Inertia in the Smoluchowski–Schrödinger mapping: the first correction for a buckled silicon beam

The mapping of the Smoluchowski operator to a Schrödinger Hamiltonian assumes overdamped motion: the probability current follows the position distribution without delay. This page locates that assumption in the derivation, drops it, and derives the first correction, a factor 1 + U″/(mγ²) inside the Hamiltonian. For the model beam of section 5 the correction lowers the slowest relaxation rate by 0.51 percent.

1. The mapping

A coordinate x moves on the real line in a smooth potential U(x) that grows at least quadratically at large |x|. The bath has temperature T, and β = 1/(k_B T). Primes denote derivatives with respect to x, and all densities decay fast enough that boundary terms vanish. With a constant diffusion coefficient D, the density p(x,t) obeys the Smoluchowski equation

  ∂p/∂t = D ∂/∂x (∂/∂x + βU′) p.   (1)

Define an operator a and its adjoint,

  a = ∂/∂x + βU′/2,   a† = −∂/∂x + βU′/2,   aa† − a†a = βU″.

Put p = exp(−βU/2) ψ. Moving the exponential to the left turns ∂/∂x + βU′ into a, and ∂/∂x into −a†. Equation (1) becomes

  −∂ψ/∂t = Hψ,   H = D a†a = −D ∂²/∂x² + D[(βU′)²/4 − βU″/2].   (2)

A normalised eigenfunction fₙ of H decays as exp(−λₙt), with λₙ = D‖a fₙ‖². All rates are therefore real and non-negative. The ground state f₀ ∝ exp(−βU/2) satisfies a f₀ = 0 and has λ₀ = 0.

2. Where the assumption enters

Give the coordinate a mass m, a friction force −mγv with constant γ, and white thermal noise at temperature T. Measure the velocity v in units of σ = √(k_B T/m), so that u = v/σ. The joint density P(x,u,t) obeys the Kramers equation

  ∂P/∂t = σ(−u ∂/∂x + βU′ ∂/∂u) P + γ ∂/∂u (u + ∂/∂u) P.   (3)

The velocity has its own pair of operators, b = ∂/∂u + u/2 and b† = −∂/∂u + u/2, with bb† − b†b = 1. The orthonormal eigenfunctions χₖ(u) of b†b satisfy

  b χₖ = √k χₖ₋₁,   b†χₖ = √(k+1) χₖ₊₁,   χ₀ = (2π)^(−1/4) exp(−u²/4).

Put P = exp(−βU/2) χ₀(u) Ψ(x,u,t). The friction term of (3) becomes −γ b†b. The streaming term keeps its form, because it annihilates any function of βU + u²/2. Inserting u = b + b†, ∂/∂u = (b − b†)/2, ∂/∂x = (a − a†)/2 and βU′ = a + a† gives

  ∂Ψ/∂t = −γ b†b Ψ + σ(b a† − b†a) Ψ.   (4)

Expand Ψ = Σₖ ψₖ(x,t) χₖ(u). Projecting (4) on χₖ gives a hierarchy,

  ∂ψₖ/∂t = −kγψₖ + σ[√(k+1) a†ψₖ₊₁ − √k aψₖ₋₁],

whose first three members are

  ∂ψ₀/∂t = σ a†ψ₁,   (5a)
  ∂ψ₁/∂t = −γψ₁ − σ aψ₀ + √2 σ a†ψ₂,   (5b)
  ∂ψ₂/∂t = −2γψ₂ − √2 σ aψ₁ + √3 σ a†ψ₃.   (5c)

Integrating P over u gives p = exp(−βU/2) ψ₀, so ψ₀ is the ψ of section 1. The probability current is σ exp(−βU/2) ψ₁, which makes (5a) the continuity equation. The integral of (u² − 1)P over u is √2 exp(−βU/2) ψ₂, so ψ₂ measures the local departure from equipartition.

The overdamped assumption consists of two deletions in (5b). Deleting ∂ψ₁/∂t removes the delay of the current, and deleting ψ₂ imposes equipartition at every x. What remains is

  ψ₁ = −(σ/γ) aψ₀.   (6)

Inserting (6) in (5a) gives (2), with D = σ²/γ = k_B T/(mγ).

Two parts of the result hold without these deletions. First, Ψ = exp(−βU/2) χ₀ is annihilated by both a and b, so it is stationary at every γ. Second, the operator b a† − b†a is anti-Hermitian, so a normalised mode of (4) with time dependence exp(−λt) has Re λ = γ‖bΨ‖² ≥ 0. This argument leaves the imaginary part of λ free. Section 4 shows that the reality of the rates does depend on the damping.

3. The first correction

Expand in 1/γ at fixed m, T and U. We treat the slow modes, meaning those whose rates vanish as γ → ∞, and hold the mode number fixed. For these modes each time derivative counts as one factor 1/γ, and the hierarchy makes ψₖ of order γ⁻ᵏ relative to ψ₀.

In (5c) the terms ∂ψ₂/∂t and √3 σ a†ψ₃ are of order γ⁻³, while the other two are of order γ⁻¹. To leading order, with (6),

  ψ₂ = −[σ/(√2 γ)] aψ₁ = [σ²/(√2 γ²)] a aψ₀.

The two deleted terms of (5b) can now be evaluated, the first from this expression and the second by differentiating (6) and using (2):

  √2 σ a†ψ₂ = (σ³/γ²) a†a aψ₀,
  ∂ψ₁/∂t = (σ³/γ²) a a†aψ₀.   (7)

They are of the same order, so both have to be restored together. Solving (5b) for the ψ₁ in its friction term gives

  ψ₁ = −(σ/γ) aψ₀ − (σ³/γ³)(aa† − a†a) aψ₀ + O(γ⁻⁵).

The third derivatives cancel in the difference, which is the commutator βU″. Since σ²β = 1/m,

  ψ₁ = −(σ/γ)[1 + U″/(mγ²)] aψ₀ + O(γ⁻⁵).   (8)

Inserting (8) in (5a) gives −∂ψ₀/∂t = (H + δH)ψ₀ through order γ⁻³, with

  H + δH = D a†[1 + U″/(mγ²)] a.   (9)

In terms of the density this reads

  ∂p/∂t = ∂/∂x { D[1 + U″/(mγ²)] (∂/∂x + βU′) p }.   (10)

At this order inertia acts as a position-dependent diffusion coefficient, raised where U″ is positive and lowered where U″ is negative. The operator (9) is Hermitian and annihilates exp(−βU/2). Its expectation value in a state f is D∫[1 + U″/(mγ²)] |af|² dx, which is non-negative provided U″ ≥ −mγ² everywhere.

First-order perturbation theory gives the shift of each rate as δλₙ = ⟨fₙ|δH|fₙ⟩. For n ≥ 1 define the normalised function gₙ = a fₙ/‖a fₙ‖, taken real. Dividing the shift by λₙ = D‖a fₙ‖² yields

  δλₙ/λₙ = [1/(mγ²)] ∫ U″ gₙ² dx.   (11)

Applying a to the equation Hfₙ = λₙfₙ shows that gₙ is an eigenfunction of the partner Hamiltonian H₊ = D aa†, with the same eigenvalue λₙ. The partner has no zero mode, because the solution exp(+βU/2) of a†g = 0 cannot be normalised. One diagonalisation of H₊ thus supplies both the non-zero rates and the weights in (11).

4. A check on the parabola

Take U = mω²x²/2. The commutator of a and a† is then the constant βmω², so the rates of (2) are λₙ = nω²/γ. Equation (11) multiplies each by 1 + ω²/γ².

For this potential the first moments of (3) close at any γ, and the mean position obeys d²⟨x⟩/dt² + γ d⟨x⟩/dt + ω²⟨x⟩ = 0. Its rates solve λ² − γλ + ω² = 0, and the slower one is

  λ = (γ/2)[1 − √(1 − 4ω²/γ²)] = (ω²/γ)[1 + ω²/γ² + O(ω⁴/γ⁴)].   (12)

The expansion agrees with (11). For γ < 2ω the two roots are complex, although (9) is Hermitian at every γ. The real spectrum of (9) is therefore a statement about the expansion at large γ, and it does not extend to (3) at arbitrary damping.

5. The buckled beam

The model is an Euler–Bernoulli beam with small slopes, clamped at both ends, of length L, width w and thickness h. Its ends are pushed together by a distance sL. We restrict the deflection, which is along the thickness, to the single shape

  y(z) = x φ(z),   φ(z) = [1 − cos(2πz/L)]/2,   0 ≤ z ≤ L,

so that x is the displacement of the midpoint. With Young's modulus E, the energy of bending and stretching is

  (Ewh³/24) ∫(d²y/dz²)² dz + [Ewh/(2L)] [(1/2)∫(dy/dz)² dz − sL]².

The integrals of φ², (dφ/dz)² and (d²φ/dz²)² over the beam are 3L/8, π²/(2L) and 2π⁴/L³. The coefficient of x² in the energy changes sign at the buckling strain s₀ = π²h²/(3L²). For s = s₀(1 + r) with r > 0, the energy is, up to a constant,

  U = ΔU (q² − 1)²,   q = x/x₀,
  x₀² = 4h²r/3,   ΔU = π⁴Ewh⁵r²/(18L³).   (13)

Let the beam have density ρ and feel a local, memoryless drag force −c ∂y/∂t per unit length, with no added mass from its surroundings. Projection on φ gives m = 3ρwhL/8 and mγ = 3cL/8, hence γ = c/(ρwh).

With B = βΔU, the two Hamiltonians are

  (D/x₀²)[−∂²/∂q² + 4B²q²(q² − 1)² ∓ 2B(3q² − 1)],   (14)

where the upper sign gives H and the lower sign gives H₊. The curvature is U″ = mΩ²(3q² − 1), with Ω² = 4ΔU/(mx₀²). Equation (11) becomes

  δλₙ/λₙ = εκₙ,   κₙ = 3⟨q²⟩ₙ − 1,
  ε = Ω²/γ² = 4π⁴Eρw²h⁴r/(9c²L⁴),   (15)

where ⟨q²⟩ₙ is the average with weight gₙ². By (14), κₙ is fixed by B and n. Since κₙ > −1, the first correction lowers no rate by a fraction larger than ε. The condition U″ ≥ −mγ² of section 3 becomes ε ≤ 1.

6. Size of the correction

We take the beam axis along a cube axis of silicon and use the compiled bulk values C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018). For uniaxial stress,

  E = (C₁₁ − C₁₂)(C₁₁ + 2C₁₂)/(C₁₁ + C₁₂) = 130 GPa.

The temperature is 300 K. The remaining inputs are assumed parameters of the model: L = 1000 nm, w = 20 nm, h = 10 nm, r = 0.12, ρ = 2300 kg/m³ and c = 0.001 Pa s. The results below are therefore those of the model beam.

  Buckling strain: s₀ = 3.29 × 10⁻⁴
  Well position: x₀ = 4 nm
  Barrier: ΔU = 0.126 eV, so B = 4.89
  Effective mass: m = 1.72 × 10⁻¹⁹ kg
  Friction rate: γ = 2.17 × 10⁹ s⁻¹
  Barrier frequency: Ω = 1.71 × 10⁸ s⁻¹
  Diffusion coefficient: D = 1.10 × 10⁻¹¹ m²/s
  Expansion parameter: ε = 0.00621

We diagonalise (14) in a basis of sinc functions centred on 41 grid points, spaced by 0.09 in q and placed symmetrically about q = 0. This gives λₙ and κₙ.

For a check that does not use the commutator step, return to (5a)–(5c), set ψ₃ = 0, and take the time dependence exp(−λt). Then ψ₀ = −(σ/λ) a†ψ₁ and ψ₂ = −√2 σ aψ₁/(2γ − λ), and (5b) becomes

  H₊ψ₁ = λ[1 − λ/γ + 2H/(2γ − λ)] ψ₁.   (16)

This equation retains both terms of (7) without expanding in 1/γ. We solve it on the same grid by iteration, starting with λₙ in the square bracket. The last column of the table is the resulting relative shift, λ/λₙ − 1.

  n | λₙ (s⁻¹) | κₙ | εκₙ (percent) | shift from (16) (percent)
  1 | 4.17 × 10⁴ | -0.816 | -0.507 | -0.505
  2 | 1.11 × 10⁷ | -0.216 | -0.134 | -0.138
  3 | 1.78 × 10⁷ | 0.531 | 0.330 | 0.328

For each of the three modes the last two columns differ by less than 5ε², which is 0.019 percent.

The mode n = 1 is the first excited state of an even Hamiltonian and is therefore odd. It sets the long-time decay of a population imbalance between the two buckled states, with time constant 1/λ₁ = 2.40 × 10⁻⁵ s. Its weight g₁² has a root-mean-square q of 0.248, inside the inflection points of U at q = ±1/√3. The mean curvature in (11) is thus negative, and inertia slows the exchange between the wells. For n = 3 the root-mean-square q is 0.714, outside the inflection points, and inertia raises the rate. Because these two shifts have opposite signs, no change of the constant D in (1) can reproduce both.

Changing c leaves B and κₙ fixed, while λₙ scales as 1/c and ε as 1/c². The first-order reduction of λ₁ is 0.51 percent at the assumed drag, and it reaches 1 percent when the drag is lowered to c = 7.1 × 10⁻⁴ Pa s.

Equation (15) gives the relative shifts εκₙ plotted here against the drag c for n = 1, 2 and 3, with the other inputs held fixed, so that B = 4.89 throughout. All three grow in magnitude as 1/c² when the drag is lowered, with inertia slowing the first two modes and speeding up the third. The points are the shifts from (16) at the assumed c = 0.001 Pa s, and the vertical line marks the drag at which the first-order reduction of λ₁ reaches 1 percent.

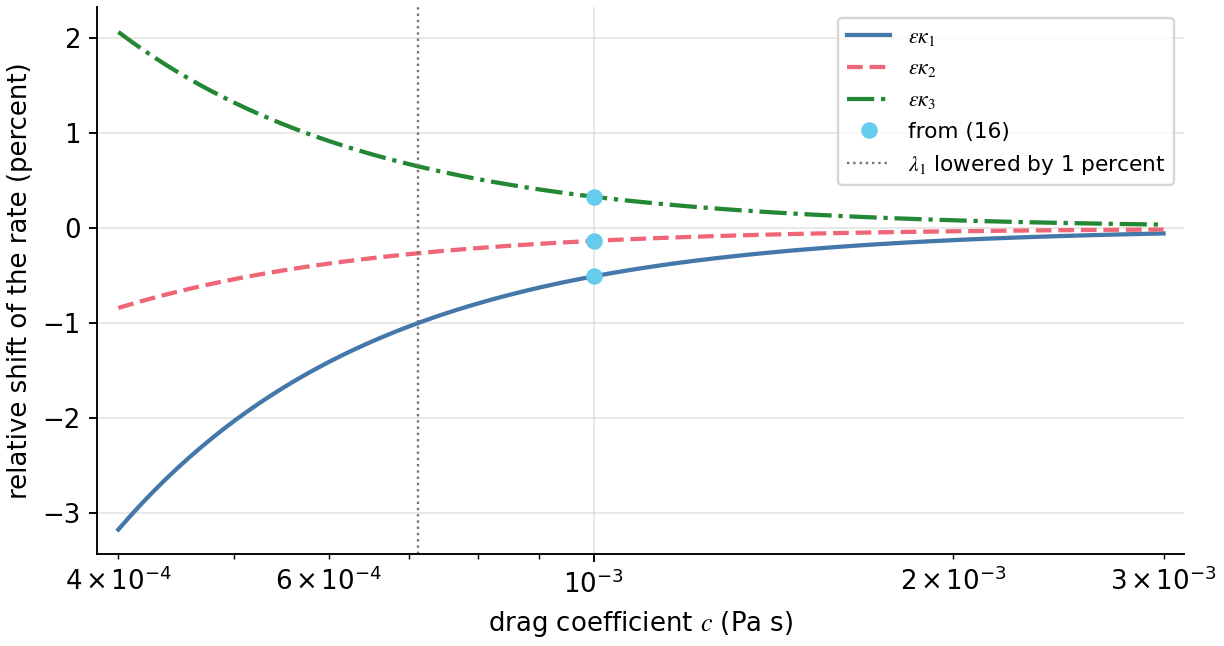

